\section*{Freeze-in of film stress: limits and scaling}

\textbf{Model.} A film on a thick substrate cools at constant rate $c=-\dot T>0$ from $T_i$, where $\sigma=0$. Tension is positive; $\Delta\alpha=\alpha_{\rm film}-\alpha_{\rm sub}$. Biaxial modulus $M$ and $\Delta\alpha$ are constant. Creep is linear, with relaxation time $\tau=\tau_0e^{B/T}$, $B=Q/k$. Elastic plus creep strain balances the mismatch:
\begin{equation}
\frac{d\sigma}{dT}=-M\Delta\alpha+\frac{\sigma}{c\,\tau(T)},
\end{equation}
\begin{equation}
\sigma(T)=M\Delta\alpha\int_T^{T_i}\exp\!\Big[-\frac1c\int_T^{T'}\frac{ds}{\tau(s)}\Big]dT'.
\end{equation}

\textbf{Dimensional analysis.} $\sigma/(M\Delta\alpha B)$ depends on $T/B$, $T_i/B$ and $\Lambda=B/(c\tau_0)$. Stress is proportional to $M\Delta\alpha$ in every regime; $c$ and $\tau_0$ enter as a product.

\textbf{Freeze-in scale.} Define $T_0$ by $c\,\tau(T_0)=w$, with $w=kT_0^2/Q$. For $z=B/T_0$:
\begin{equation}
z^2e^z=\Lambda,\qquad z=2W(\sqrt\Lambda/2),\qquad \frac{dT_0}{d\ln c}=\frac{w}{1+2/z},
\end{equation}
where $W$ is the principal Lambert function.
\begin{itemize}
\item $\Lambda\to\infty$: $z\simeq\ln\Lambda-2\ln\ln\Lambda$.
\item $\Lambda\to0$: $z\simeq\sqrt\Lambda-\Lambda/2$.
\item Crossover $z=1$: $\Lambda=e$.
\end{itemize}

\textbf{Large $Q$.} Let $\varepsilon=1/z\to0$ at fixed $x=(T-T_0)/w$. Then $w/(c\tau)\to u=e^x$, and with $u_i=e^{x_i}$
\begin{equation}
\frac{\sigma}{M\Delta\alpha\,w}=e^u[E_1(u)-E_1(u_i)],\qquad E_1(u)=\int_u^\infty\frac{e^{-s}}{s}ds.
\end{equation}

\textbf{Temperature}, hot start ($u_i\to\infty$):
\begin{equation}
\frac{\sigma}{M\Delta\alpha\,w}\simeq
\begin{cases}
u^{-1}-u^{-2}, & u\gg1\ \text{(viscous)}\\
-x-\gamma+u(1-\gamma-x), & u\ll1\ \text{(frozen)}
\end{cases}
\end{equation}
with Euler's $\gamma=$ 0.5772. The crossover is $u=1$, that is $T=T_0$. The late stress is
\begin{equation}
\sigma\simeq M\Delta\alpha\,(T_F-T),\qquad T_F=T_0-\gamma\,\frac{kT_0^2}{Q}.
\end{equation}

The crossover from viscous to frozen stress is plotted against $x$ from the large-$Q$ result $e^uE_1(u)$, with $\varepsilon\to0$ and $u_i\to\infty$ held fixed, together with the leading late-stress line $-x-\gamma$. Cooling runs from right to left: the stress is small on the viscous side, reaches 0.596 $M\Delta\alpha\,w$ at $T_0$, and then joins the straight line. Extended back to zero stress, this line meets the axis at $T_F$, slightly below $T_0$.

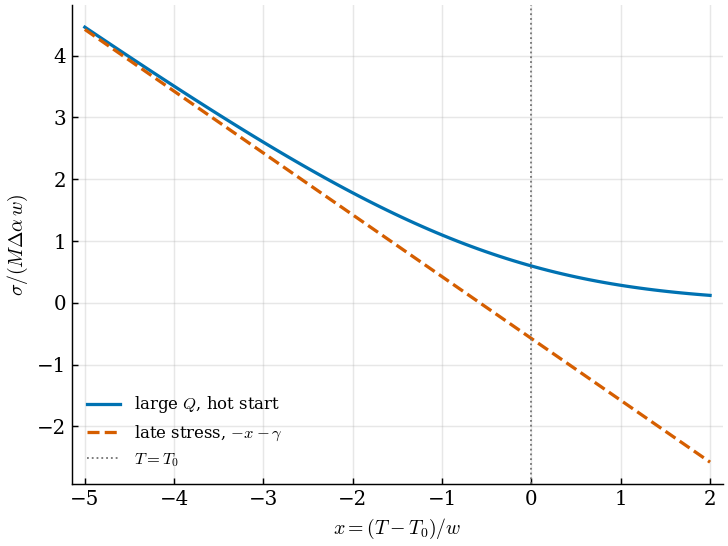

\textbf{Correction in $1/Q$.} The rate exponent is $x/(1+\varepsilon x)=x-\varepsilon x^2+\dots$, so the accumulated relaxation is $e^x-\varepsilon e^x(x^2-2x+2)$. To first order the late integral gains $\varepsilon C$:
\begin{equation}
C=\int_0^\infty e^{-u}(\ln^2u-2\ln u+2)\,du=2+2\gamma+\gamma^2+\frac{\pi^2}{6},
\end{equation}
\begin{equation}
\frac{T_F}{B}=\frac1z-\frac{\gamma}{z^2}+\frac{C}{z^3}+O(z^{-4}).
\end{equation}

\textbf{Small $Q$.} With $\theta=c\tau_0$, for $B\ll T$ and $B\ln(T_i/T)\ll\theta$, expand in $B$:
\begin{equation}
\frac{\sigma}{M\Delta\alpha}\simeq\theta\big(1-e^{-(T_i-T)/\theta}\big)+\frac B\theta\int_T^{T_i}e^{-(T'-T)/\theta}\ln\frac{T'}{T}\,dT'.
\end{equation}

\textbf{Start temperature and cooling rate.} For large $Q$ and $u\to0$, $T_F=T_0-w[\gamma+E_1(u_i)]$, where $u_i=w/[c\,\tau(T_i)]$:
\begin{itemize}
\item Hot start or slow cooling, $u_i\gg1$: $T_F\simeq T_0-\gamma w-we^{-u_i}/u_i$.
\item Cold start or fast cooling, $u_i\ll1$: $T_F\simeq T_i-wu_i$, elastic at leading order.
\end{itemize}
The leading terms meet at $T_i=T_0-\gamma w$, so to leading order in $\varepsilon$
\begin{equation}
c^*=e^\gamma\,\frac{kT_i^2}{Q\,\tau(T_i)}.
\end{equation}

\textbf{Numbers: model Al film.} An assumed (001) orientation and zero normal stress give $M=C_{11}+C_{12}-2C_{12}^2/C_{11}=$ 98.8 GPa, from $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (compiled values, Blaschke). Film expansion is 23.1 ppm/K (compiled value, Kaye and Laby Online); assumed substrate expansion is 3 ppm/K. These values are held constant over the cooling range. Assumed creep parameters: $Q=$ 0.9 eV, $\tau_0=$ 10⁻¹⁰ s. Cooling at 1 K/s runs from 600 K to 300 K.

Results: $T_0=$ 405 K, $w=$ 15.7 K, $\tau(T_0)=$ 15.7 s. A tenfold faster cooling raises $T_0$ by about 33.6 K (local slope). The rate crossover is $c^*=$ 1.69 × 10⁴ K/s; the given rate lies below it.

\begin{center}
\begin{tabular}{lcc}
 & $T+\sigma/(M\Delta\alpha)$ (K) & $\sigma$ at end (MPa)\\
\hline
Leading, $T_0-\gamma w$ & 396.0 & 190.7\\
With $C$ term & 399.2 & 196.9\\
Full integral & 398.6 & 195.9
\end{tabular}
\end{center}

Here the $C$ term brings the estimate closer to the full integral. The stresses belong to the model with its assumed parameters.